## Lateral deflection of a groove land on a hot pad

### Problem

A polishing pad carries long, parallel, straight grooves. The ridges between them, the lands, have a rectangular cross-section. Friction from the wafer pulls the top of each land sideways, perpendicular to its length. The pad has warmed from 25 °C to 60 °C, and its Young's modulus has fallen to a third of the cold value.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Land width | $w$ | 1.0 mm | given |
| Land height (groove depth) | $d$ | 0.75 mm | given |
| Groove pitch | $p$ | 1.5 mm | given |
| Nominal friction stress | $\tau$ | 12 kPa | given |
| Young's modulus, cold | $E_c$ | 300 MPa | assumed |
| Poisson's ratio, cold and hot | $\nu$ | 0.45 | assumed |

The nominal friction stress is the friction force divided by the whole pad area, grooves included. It has the same value at both temperatures. The pad material is modelled as homogeneous, isotropic and linearly elastic, the strains are small, and the root of the land is held rigidly. Only the response to friction is sought.

(a) Derive a beam formula for the lateral deflection $\delta$ of the top of a land, to be used in parts (b) to (d).

(b) Calculate $\delta$ for the hot pad and for the cold pad.

(c) Find the shares of bending and shear, and the groove depth at which they would be equal.

(d) Find the groove depth at which the hot land would deflect as little as the cold land of the original depth, with $w$, $p$ and $\tau$ unchanged.

### Solution

#### (a) The deflection formula

**Load.** One land serves a strip of pad of width $p$. Per unit length of land, the friction force on that strip is $\tau p$. The groove carries none of it, so the top of the land receives the line load

$$F=\tau p .$$

**Stresses.** Let $z$ run downward from the top of the land ($z=0$) to its root ($z=d$), let $y$ run across the width from $-w/2$ to $w/2$, and let $x$ run along the land. The force $F$ points toward positive $y$. Tensile stress is positive. The friction is taken to be distributed parabolically over the top, which matches the beam stress field

$$\sigma_{yz}=-\frac{3F}{2w}\left(1-\frac{4y^2}{w^2}\right),\qquad
\sigma_{zz}=-\frac{12F\,z\,y}{w^3},\qquad \sigma_{yy}=0 .$$

This field meets the conditions of equilibrium:

- At the top the outward normal points toward negative $z$, so the traction along $y$ is $-\sigma_{yz}$. Its integral over the width is $F$.
- At the top $\sigma_{zz}=0$, and on the side walls $y=\pm w/2$ both $\sigma_{yz}$ and $\sigma_{yy}$ vanish.
- Inside the land, $\partial\sigma_{yz}/\partial y=12Fy/w^3$ and $\partial\sigma_{zz}/\partial z=-12Fy/w^3$, which sum to zero. The balance along $y$ holds because $\sigma_{yz}$ does not depend on $z$.

**Plane strain.** A long land cannot strain along its length, so $\varepsilon_{xx}=0$. Hooke's law then gives $\sigma_{xx}=\nu\sigma_{zz}$ and

$$\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\sigma_{xx}}{E}=\frac{1-\nu^2}{E}\,\sigma_{zz}.$$

The stress $\sigma_{xx}$ does no work, since its strain is zero. With the shear modulus $G=E/[2(1+\nu)]$, the elastic energy per unit volume is

$$u=\frac{1-\nu^2}{2E}\,\sigma_{zz}^2+\frac{1}{2G}\,\sigma_{yz}^2 .$$

**Energy.** Integration over the cross-section gives the energy per unit length of land. The bending part is

$$U_b=\frac{1-\nu^2}{2E}\,\frac{144F^2}{w^6}\int_0^d z^2\,dz\int_{-w/2}^{w/2}y^2\,dy
=\frac{1-\nu^2}{2E}\,\frac{144F^2}{w^6}\,\frac{d^3}{3}\,\frac{w^3}{12}
=\frac{2(1-\nu^2)F^2d^3}{Ew^3}.$$

For the shear part, the integral of $(1-4y^2/w^2)^2$ over the width is $8w/15$, so that

$$U_s=\frac{1}{2G}\,\frac{9F^2}{4w^2}\,d\,\frac{8w}{15}=\frac{3F^2d}{5Gw}.$$

**Deflection.** Define $\delta$ as the mean lateral displacement of the top, weighted by the friction traction. A load raised slowly from zero to $F$ then does the work $F\delta/2$ per unit length. Setting this equal to $U_b+U_s$ gives

$$\boxed{\;\delta=\tau p\left[\frac{4(1-\nu^2)d^3}{Ew^3}+\frac{6d}{5Gw}\right]\;}$$

The first term is the bending of a plane-strain cantilever, and the second is its shear.

The beam field satisfies equilibrium but does not enforce zero displacement at every point of the root. By the principle of minimum complementary energy, its energy is therefore at least that of the true field under the same top traction. For a rigidly held root, the boxed result is thus an upper bound on the deflection. From here on, $\delta$ denotes the value given by the boxed formula.

**Scaled form.** Insert $G=E/[2(1+\nu)]$ and write $r=d/w$:

$$\delta=\frac{\tau p}{E}\,K(r),\qquad K(r)=4(1-\nu^2)\,r^3+\frac{12}{5}(1+\nu)\,r .$$

At fixed geometry, load and Poisson's ratio, the deflection is inversely proportional to the modulus.

#### (b) Hot and cold deflections

The line load is the same at both temperatures:

$F=\tau p$ = (12 kPa)(1.5 mm) = 18 N/m.

The hot moduli are

$E_h=E_c/3$ = (300 MPa)/3 = 100 MPa,

$G_h=E_h/[2(1+\nu)]$ = 34.5 MPa.

The two terms in the bracket of the boxed formula are compliances, with the unit of inverse stress. For the hot pad,

$4(1-\nu^2)d^3/(E_hw^3)$ = 13.5 GPa⁻¹,

$6d/(5G_hw)$ = 26.1 GPa⁻¹.

Since 1 N/m times 1 GPa⁻¹ is 1 nm, multiplication by $F$ gives

| Contribution, hot pad | Deflection |
|---|---|
| Bending | 242 nm |
| Shear | 470 nm |
| Total $\delta_h$ | 712 nm |

The cold modulus is three times the hot one, so the cold deflection is a third of the hot deflection:

$\delta_c=\delta_h/3$ = 237 nm.

The warming adds 475 nm of sideways displacement at the same friction stress.

**Strain check.** The largest bending stress occurs at the root, at $z=d$ and $y=\pm w/2$, and has the magnitude $6Fd/w^2$. The corresponding strain in the hot land is

$(1-\nu^2)\,6Fd/(E_hw^2)$ = 0.0646 %.

The engineering shear strain $\gamma_{yz}$ is largest on the mid-plane $y=0$:

$3F/(2wG_h)$ = 0.0783 %.

Both are below one thousandth, in keeping with the premise of small strains.

#### (c) Bending against shear

The ratio of the two terms of $K$ is

$$\frac{\delta_b}{\delta_s}=\frac{4(1-\nu^2)r^3}{\tfrac{12}{5}(1+\nu)r}=\frac{5}{3}(1-\nu)\,r^2 .$$

The modulus cancels, so the shares are the same for the hot and the cold pad. Here $r=d/w$ = 0.750, and the ratio is 0.516. Bending supplies 34.0 % of the deflection and shear supplies 66.0 %. A calculation with bending alone would miss the larger part.

The shares become equal when the ratio is 1, at the depth

$$d_{=}=w\sqrt{\frac{3}{5(1-\nu)}} ,$$

which is 1.04 mm for this land width. The given grooves are shallower than this, which is why shear leads.

The shares also fix the sensitivity to depth. With $f_b=\delta_b/\delta$ for the bending share, differentiation of the cubic and the linear term gives

$$\frac{d\ln\delta}{d\ln d}=3f_b+(1-f_b)=1+2f_b .$$

For the given land this exponent is 1.68. It lies between the value 1 of pure shear and the value 3 of pure bending.

#### (d) Depth that offsets the loss of modulus

Let the new depth be $d_*$, with $r_*=d_*/w$. The hot land of this depth must deflect as much as the cold land of depth $d$:

$$\frac{\tau p}{E_h}K(r_*)=\frac{\tau p}{E_c}K(r)
\quad\Longrightarrow\quad
K(r_*)=\frac{E_h}{E_c}K(r)=\frac{K(r)}{3}.$$

Written out, this is the cubic equation

$$4(1-\nu^2)\,r_*^3+\frac{12}{5}(1+\nu)\,r_*=\frac{K(r)}{3}.$$

Its left side rises steadily with $r_*$, so there is one positive root. With $K(r)$ = 3.96, the root is $r_*$ = 0.342, and the depth is

$d_*=r_*w$ = (0.342)(1.0 mm) = 0.342 mm.

This depth is more than a third of the original one. At $d/3$ the shear term would have fallen to a third, but the bending term to a twenty-seventh, so the deflection would already be below the target.

The plot below shows the deflection from the boxed formula against groove depth for the hot and the cold pad, with $w$ = 1.0 mm, $p$ = 1.5 mm, $\tau$ = 12 kPa and $\nu$ = 0.45 held fixed. The horizontal line marks $\delta_c$, the deflection of the cold land at the original depth $d$. The hot curve meets this line at the smaller depth $d_*$ = 0.342 mm.

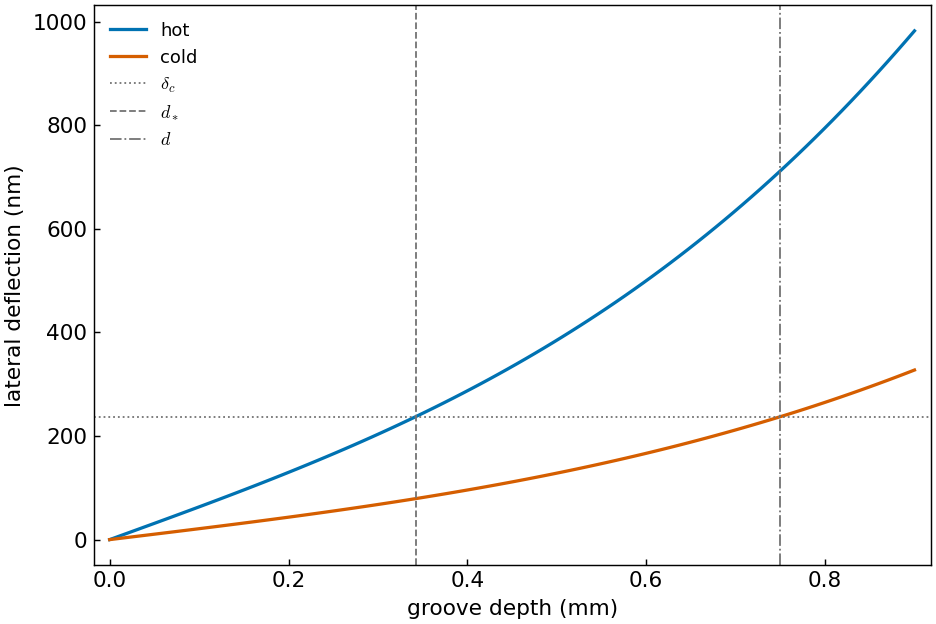

The offset has a cost in groove volume. The groove cross-section is $(p-w)d$, and its width $p-w$ is unchanged, so the volume per unit length falls to $d_*/d$ = 45.6 % of its original value.

### Result

Under a nominal friction stress of 12 kPa, the beam formula gives a sideways deflection of 712 nm at 60 °C, against 237 nm at 25 °C. For a rigidly held root these are upper bounds. By the same formula, reducing the groove depth from 0.75 mm to 0.342 mm would bring the hot deflection back to the cold value. The deflections rest on the assumed modulus and Poisson's ratio; of these two assumed values, the new depth depends on Poisson's ratio alone.